Harmonic vibrational partition function with degenerate normal modes

1. Statement

Premises

(P1) The N ≥ 2 nuclei of a molecule, of masses m_a, move on a single Born–Oppenheimer potential energy surface V, which is unchanged by translations, rotations and reflections of the whole set of nuclei. The molecule vibrates about one minimum of V, the equilibrium geometry, where V is set to zero.

(P2) V is replaced by its Taylor expansion to second order about that minimum. This quadratic form is positive for every displacement that is not an infinitesimal translation or rotation of the rigid molecule.

(P3) Vibration is separated from translation and rotation. The vibrational displacements are those orthogonal to the rigid motions in mass-weighted coordinates. Rotation–vibration terms of the kinetic energy are dropped, and every vibrational state is assigned the same sum over translational and rotational states, nuclear spin and symmetry factors included.

(P4) The molecules form an ideal gas that obeys Boltzmann statistics and is in equilibrium at temperature T.

Conventions

The Boltzmann constant is k and the Planck constant is h = 2πħ. The 3N Cartesian displacements from equilibrium are s_α, and m_α is the mass of the nucleus to which coordinate α belongs. The Hessian Φ, taken at equilibrium, and the mass-weighted Hessian F are

Φ_αβ = ∂²V/∂s_α∂s_β,   F_αβ = Φ_αβ/√(m_α m_β).   (1)

The distinct positive eigenvalues of F, in ascending order, are written ω_i², and their multiplicities are d_i. The d_i normal modes of frequency ν_i = ω_i/(2π) are called set i. For each set define

u_i = hν_i/(kT),   w_i = exp(−u_i).   (2)

Energies E and U are measured from the zero-point level, the lowest vibrational level. Thermodynamic quantities are per molecule; molar values follow on multiplication by the Avogadro constant.

Result

Under (P1) to (P4) the multiplicities add up to the number f of vibrational degrees of freedom:

Σ_i d_i = f,   f = 3N − 6 (nonlinear),   f = 3N − 5 (linear).   (3)

A set of d modes of frequency ν has levels at the energies vhν, with v = 0, 1, 2, …, and level v has the degeneracy

g(v, d) = (v + d − 1)!/[v! (d − 1)!].   (4)

The vibrational factor of the molecular partition function is

q_vib = Π_i [1 − exp(−u_i)]^(−d_i).   (5)

The vibrational contributions to the energy, the heat capacity at constant volume and the entropy are

U_vib = kT Σ_i d_i u_i/[exp(u_i) − 1],   (6)

C_V,vib = k Σ_i d_i u_i² exp(u_i)/[exp(u_i) − 1]²,   (7)

S_vib = k Σ_i d_i {u_i/[exp(u_i) − 1] − ln[1 − exp(−u_i)]}.   (8)

2. Proof

Step 1. Mass-weighted coordinates

At the minimum V and its first derivatives vanish. By (P2) the potential energy is therefore

V = ½ Σ_αβ Φ_αβ s_α s_β.

The kinetic energy of the nuclei is ½ Σ_α m_α (∂s_α/∂t)², where t is time. Introduce the coordinates ξ_α = √m_α s_α. The kinetic energy becomes ½ Σ_α (∂ξ_α/∂t)², the momentum conjugate to ξ_α is p_α = ∂ξ_α/∂t, and the Hamiltonian is

H = ½ Σ_α p_α² + ½ Σ_αβ F_αβ ξ_α ξ_β.   (9)

Mixed partial derivatives commute, so F is real and symmetric. By the spectral theorem it has 3N real eigenvalues and an orthonormal basis of real eigenvectors.

Step 2. Counting the vibrations

Let r_a be the equilibrium position of nucleus a, with the origin at the centre of mass, so that Σ_a m_a r_a = 0. Move the molecule rigidly along a path with parameter ε, starting from equilibrium at ε = 0. By (P1) every configuration on the path is again a minimum, so the gradient of V vanishes along the whole path. Differentiating the gradient with respect to ε at ε = 0 gives

Σ_β Φ_αβ ∂s_β/∂ε = 0.

By (1), the vector with components √m_β ∂s_β/∂ε is then annihilated by F. A translation along a vector e displaces nucleus a at the rate e. A rotation about an axis through the origin, with rotation vector b, displaces it at the rate b × r_a. The corresponding null vectors of F have, at nucleus a, the components

√m_a e (translation),   √m_a b × r_a (rotation).   (10)

The translations span three dimensions. They are orthogonal to the rotations, because the scalar product of the two vectors in (10) is e · (b × Σ_a m_a r_a) = 0. The squared length of a rotational vector is Σ_a m_a |b × r_a|², which vanishes precisely when every r_a lies along b. In a nonlinear molecule no nonzero b has this property, and the rotations span three dimensions. In a linear molecule a vector b along the molecular axis has it, and the rotations span two dimensions.

The rigid motions thus span six dimensions for a nonlinear molecule and five for a linear one. Since F is symmetric, it maps the orthogonal complement of this null space into itself, and by (P2) it is positive definite there. The complement has dimension 3N − 6 or 3N − 5, so this is the number of positive eigenvalues, each counted with its multiplicity. This proves (3).

Orthogonality of ξ to the vectors (10) for all e and b means

Σ_a m_a s_a = 0,   Σ_a m_a r_a × s_a = 0,

where s_a is the displacement vector of nucleus a. These are the Eckart conditions, and by (P3) they define the vibrational displacements.

Step 3. Independent oscillators

Let the orthonormal eigenvectors of F with positive eigenvalues have the components A_αj, with j = 1, …, f, and let Ω_j² be the eigenvalue of vector j. Each Ω_j equals one of the ω_i. A vibrational displacement can be expanded as

ξ_α = Σ_j A_αj Q_j,

which defines the normal coordinates Q_j. Orthonormality turns the kinetic energy into ½ Σ_j P_j², with P_j = ∂Q_j/∂t, and the eigenvalue equation turns the potential energy into ½ Σ_j Ω_j² Q_j². The vibrational part of (9) is then

H_vib = Σ_j ½ (P_j² + Ω_j² Q_j²).   (11)

Within one set the eigenvectors can be replaced by any orthonormal combinations of them. Such a change preserves the sums of P_j² and of Q_j² over the set, so (11) does not depend on that choice.

Quantize by putting P_j = −iħ ∂/∂Q_j, where the factor i is the imaginary unit. Each term of (11) is a one-dimensional harmonic oscillator of unit mass, whose eigenvalues ħΩ_j(n_j + ½), with n_j = 0, 1, 2, …, are nondegenerate. The terms act on different coordinates, so the products of their eigenfunctions form a complete set of eigenfunctions of H_vib. There is one state for each list (n_1, …, n_f).

The lowest state has all n_j = 0. It lies above the minimum of V by the zero-point energy

E_0 = ½ Σ_i d_i hν_i.   (12)

Let v_i be the sum of the n_j over the modes of set i. Since these modes share one frequency, the energy of a state above the zero-point level is

E = Σ_i v_i hν_i.   (13)

Step 4. Degeneracy of a level

Consider one set of d modes. By (13), the states of its level v are the ordered lists of d non-negative integers with sum v. Write such a list as a row of symbols: n_1 dots, a bar, n_2 dots, a bar, and so on, ending with n_d dots. The row contains v dots and d − 1 bars. Conversely, each row of v dots and d − 1 bars gives one list, read off from the numbers of dots before, between and after the bars.

The number of states is therefore the number of ways to choose the places of the d − 1 bars among v + d − 1 places. This is the binomial coefficient (4). In particular,

g(v, 1) = 1,   g(v, 2) = v + 1,   g(v, 3) = (v + 1)(v + 2)/2.

Step 5. The sum over states

By (P3) the molecular partition function is a product q = q_trans q_rot q_vib, in which q_vib is the sum of exp(−E/kT) over the vibrational states. By (13) and (2), the Boltzmann factor of a state is Π_i w_i^(v_i). The quantum numbers of different sets vary independently, and Π_i g(v_i, d_i) states share a given list of the v_i. All terms are positive, so the sum may be rearranged into a product:

q_vib = Π_i z_i,   z_i = Σ_v g(v, d_i) w_i^v,   (14)

where v runs from 0 to infinity. For positive ν and T we have 0 < w < 1, and the geometric series converges:

Σ_n wⁿ = 1/(1 − w).

A power series may be differentiated term by term inside its radius of convergence. Differentiating d − 1 times with respect to w removes the terms with n < d − 1 and gives

Σ_(n ≥ d−1) [n!/(n − d + 1)!] w^(n−d+1) = (d − 1)!/(1 − w)^d.

Put v = n − d + 1 and divide by (d − 1)!. The coefficient of w^v is then g(v, d), so that

z = Σ_v g(v, d) w^v = (1 − w)^(−d).   (15)

Inserting (15) into (14) proves (5). Summing over each of the d quantum numbers n_j separately gives d geometric series, whose product is again (15). The multiplicity of a frequency thus enters q_vib as an exponent.

Step 6. Thermodynamic functions

By (P4) the canonical partition function of M molecules is q^M/M!. Its logarithm contains q_vib in the term M ln q_vib, so the vibrational Helmholtz energy per molecule is

A_vib = −kT ln q_vib = kT Σ_i d_i ln[1 − exp(−u_i)].   (16)

The frequencies are fixed by V and the masses and do not depend on T. Hence ∂u/∂T = −u/T, and for one set

∂(ln z)/∂T = −d · [e^(−u)/(1 − e^(−u))] · (−u/T) = d · u/[T(e^u − 1)].

The canonical relation U_vib = kT² ∂(ln q_vib)/∂T then gives (6). Because kTu = hν, the energy of one set can be written d · hν/(e^u − 1), where the temperature enters through the exponential alone. Its derivative with respect to T is

d · hν · [−e^u/(e^u − 1)²] · (−u/T) = k d · u² e^u/(e^u − 1)².

The sum over the sets is (7). Finally, S_vib = (U_vib − A_vib)/T, with (6) and (16), gives (8). This completes the proof.

3. Consequences

Populations and fluctuations

The probability of a state is its Boltzmann factor divided by q_vib. Summing over the quantum numbers of all other sets cancels their factors in (14), and the probability of level v of one set is

p(v) = g(v, d) w^v (1 − w)^d.   (17)

The zero-point level of the whole molecule has the probability 1/q_vib. From (4), neighbouring levels of a set have the population ratio

p(v + 1)/p(v) = w (v + d)/(v + 1).   (18)

This ratio is at most w·d, its value at v = 0. The populations therefore fall steadily with v when w·d < 1, while level 1 is more populated than level 0 when w·d > 1.

Applying the operator w ∂/∂w to the series (15) multiplies each term by v. One application to ln z gives the mean of v, and a second gives its variance:

⟨v⟩ = d · w/(1 − w),   ⟨v²⟩ − ⟨v⟩² = d · w/(1 − w)².   (19)

The sets are statistically independent, so their energy variances add. Since w/(1 − w)² = e^u/(e^u − 1)², comparison with (7) shows that

⟨E²⟩ − ⟨E⟩² = kT² C_V,vib.

Change of the energy zero

If energies are measured from the minimum of V, each one increases by E_0, and the state sum is multiplied by exp(−E_0/kT) = Π_i exp(−d_i u_i/2). It becomes

q_vib exp(−E_0/kT) = Π_i [2 sinh(u_i/2)]^(−d_i).   (20)

Both U_vib and A_vib then increase by the constant E_0. Their difference and their temperature derivatives are unchanged, so (7) and (8) hold for either zero.

Limits of temperature

The contribution of one mode to C_V,vib/k can be written

u² e^u/(e^u − 1)² = [(u/2)/sinh(u/2)]².

The power series of sinh(u/2)/(u/2) starts with 1 and has positive coefficients in u², so this quotient rises from 1 without bound as u grows. Hence C_V,vib increases steadily with T and lies between 0 and fk. At small u the contribution of a mode is 1 − u²/12 + O(u⁴), and by (3) the heat capacity tends to fk as T → ∞. In the same limit (1 − e^(−u))/u tends to 1, so the ratio of q_vib to Π_i u_i^(−d_i) tends to 1.

As T → 0, each w_i tends to zero, and so does w_i/w_1 for i > 1. The leading term of q_vib − 1 is then d_1 exp(−u_1), and that of C_V,vib is k d_1 u_1² exp(−u_1). Both are proportional to the multiplicity of the lowest frequency.

4. Degenerate bends of a linear molecule

Place the equilibrium axis along z, and let x_a, y_a, z_a be the displacements of nucleus a. (From here on, z with a nuclear index is a displacement, and the factor of a set is written z(set).) The reflection x → −x leaves every equilibrium position in place and reverses all x_a. Since V is unchanged by it, the quadratic form contains no product of an x displacement with a y or z displacement. The reflection y → −y likewise removes products of y with z. Thus F splits into three N × N blocks, one for each direction.

A rotation by a right angle about the axis turns x displacements into y displacements, so the x and y blocks are equal. Each bending frequency therefore occurs twice, once in each plane.

Of the five rigid motions, one lies in the z block, the translation along the axis. Each transverse block contains two, a translation and a rotation. There remain N − 1 stretching modes, labelled σ, and N − 2 pairs of bending modes, labelled π. The count is

(N − 1) + 2(N − 2) = 3N − 5,

in agreement with (3). Each stretch enters (5) with d = 1 and each bend with d = 2. If two of these frequencies coincide, their multiplicities add and the product (5) keeps its value.

5. Illustration: a model of acetylene at 500 K

The model

Take a linear, symmetric chain H–C–C–H, with the nuclei numbered 1 to 4 along the axis and the given masses m_H = 1.008 amu and m_C = 12 amu. The geometry and force field are assumed, and all results below belong to this model. The assumed bond lengths are ℓ = 1.1 Å for C–H and L = 1.2 Å for C–C.

To first order in the displacements, the angles of bending at the two carbon nuclei in the xz plane are

φ_1 = (x_1 − x_2)/ℓ + (x_3 − x_2)/L,
φ_2 = (x_4 − x_3)/ℓ + (x_2 − x_3)/L.

The potential is V = V_z + V_x + V_y, with

V_z = ½ K_ℓ [(z_2 − z_1)² + (z_4 − z_3)²] + ½ K_L (z_3 − z_2)²,
V_x = ½ K_b (φ_1² + φ_2²) + K_c φ_1 φ_2,

and V_y equal to V_x with y in place of x. The assumed stretching constants are K_ℓ = 600 N/m and K_L = 1600 N/m. With angles in radians, the assumed bending constant is K_b = 1.5 eV and the assumed coupling constant is K_c = 0.6 eV. The stretching constants are positive and K_b > |K_c|, so (P2) is satisfied.

The frequencies

Let s stand for x, y or z. The masses and the potential are unchanged by the exchange s_1 ↔ s_4, s_2 ↔ s_3. Each block of F therefore splits into two 2 × 2 blocks, belonging to the patterns (s_4, s_3) = ±(s_1, s_2). Inversion through the centre exchanges the nuclei and reverses the displacements. It leaves the pattern with the minus sign unchanged (label g) and reverses the pattern with the plus sign (label u).

For either pattern the coordinates η_1 = √(2m_H) s_1 and η_2 = √(2m_C) s_2 give the kinetic energy the form it has in (9). Suppose that the potential of a pattern is K(a_1 s_1 + a_2 s_2)², with constants K, a_1 and a_2. This equals ½K(a_1 η_1/√m_H + a_2 η_2/√m_C)², so the block is K times the outer product of the vector (a_1/√m_H, a_2/√m_C) with itself. Its eigenvalues are zero and

ω² = K (a_1²/m_H + a_2²/m_C).   (21)

Three of the four patterns have this form.

For the π_g bend, φ_2 = −φ_1 and φ_1 = x_1/ℓ − (1/ℓ + 2/L)x_2. Then V_x = (K_b − K_c)φ_1², and (21) gives

ω²(π_g) = (K_b − K_c) [1/(m_H ℓ²) + (1/ℓ + 2/L)²/m_C].

For the π_u bend, φ_2 = φ_1 = (x_1 − x_2)/ℓ. Then V_x = (K_b + K_c)φ_1², and

ω²(π_u) = (K_b + K_c)(1/m_H + 1/m_C)/ℓ².

For the σ_u stretch the C–C distance is constant. Then V_z = K_ℓ(z_2 − z_1)², and

ω²(σ_u) = K_ℓ (1/m_H + 1/m_C).

The zero eigenvalues of these blocks are, in turn, a rotation, a transverse translation and the axial translation. The first two occur in both planes, which accounts for the five rigid motions.

For the σ_g stretches, V_z = K_ℓ(z_2 − z_1)² + 2K_L z_2². The block has the diagonal elements K_ℓ/m_H and (K_ℓ + 2K_L)/m_C and the off-diagonal element −K_ℓ/√(m_H m_C). Its trace τ and determinant Δ are

τ = K_ℓ/m_H + (K_ℓ + 2K_L)/m_C,   Δ = 2K_ℓ K_L/(m_H m_C),

and its two eigenvalues are

ω²(σ_g) = ½ [τ ± √(τ² − 4Δ)].

The model has three stretches and two doubly degenerate bends, so Σ_i d_i = 7 = 3 × 4 − 5.

The numbers

The table lists the wavenumber ω/(2πc), where c is the speed of light, together with u from (2), the factor z(set) from (15) and the term of the set in (7), at T = 500 K.

Set | d | Wavenumber (cm⁻¹) | u | z(set) | Term of C_V,vib/k
π_g | 2 | 579.6 | 1.668 | 1.51906 | 1.5944
π_u | 2 | 712.4 | 2.050 | 1.31734 | 1.4254
σ_g, lower | 1 | 1994 | 5.737 | 1.00323 | 0.1068
σ_u | 1 | 3309 | 9.523 | 1.00007 | 0.0066
σ_g, upper | 1 | 3391 | 9.759 | 1.00006 | 0.0055

The two bends together contribute the factor 2.001 and the three stretches the factor 1.003. Their product is

q_vib = 2.008,

measured from the zero-point level, which by (12) lies 67.5 kJ/mol above the minimum. A fraction 1/q_vib = 0.498 of the molecules occupies that level.

For the π_g bend, w = 0.189. Its levels v = 0, 1, 2, 3 contain 1, 2, 3, 4 states, and (17) gives them the populations 0.658, 0.248, 0.0703 and 0.0177. They fall steadily, as (18) requires for 2w < 1.

Equations (6) and (8) give a molar vibrational energy of 5.83 kJ/mol above the zero-point level and a molar vibrational entropy of 17.4 J/(mol K). Equation (7) gives

C_V,vib = 3.139 k, or 26.1 J/(mol K).

This is 44.8 percent of the high-temperature limit 7k. The four bending modes supply 96.2 percent of the vibrational heat capacity of the model at 500 K.

The heat capacity of the bends rises first and is already near its limit 4k while that of the stretches is still climbing toward 3k. The figure shows these two parts of (7) and their sum against T on a logarithmic axis, with the masses and force field of the model held fixed. The sum increases steadily and approaches 7k only at several thousand kelvin, because the stretching frequencies are so high.

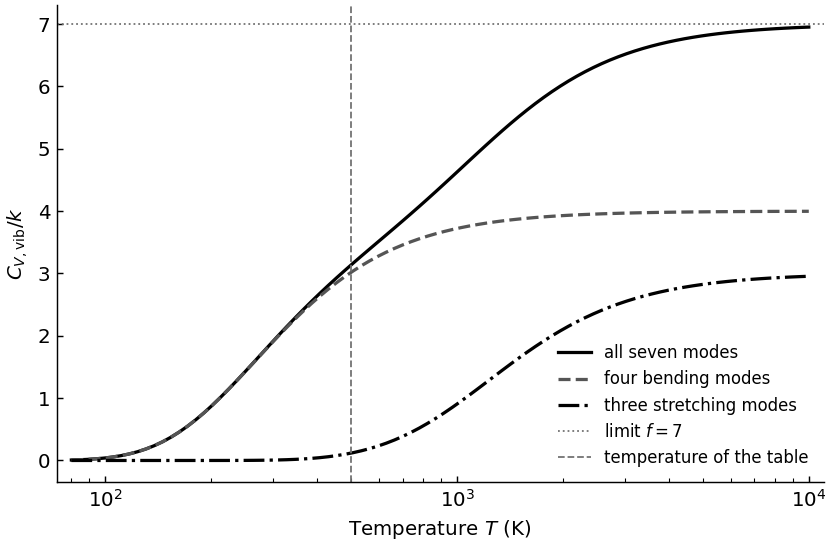

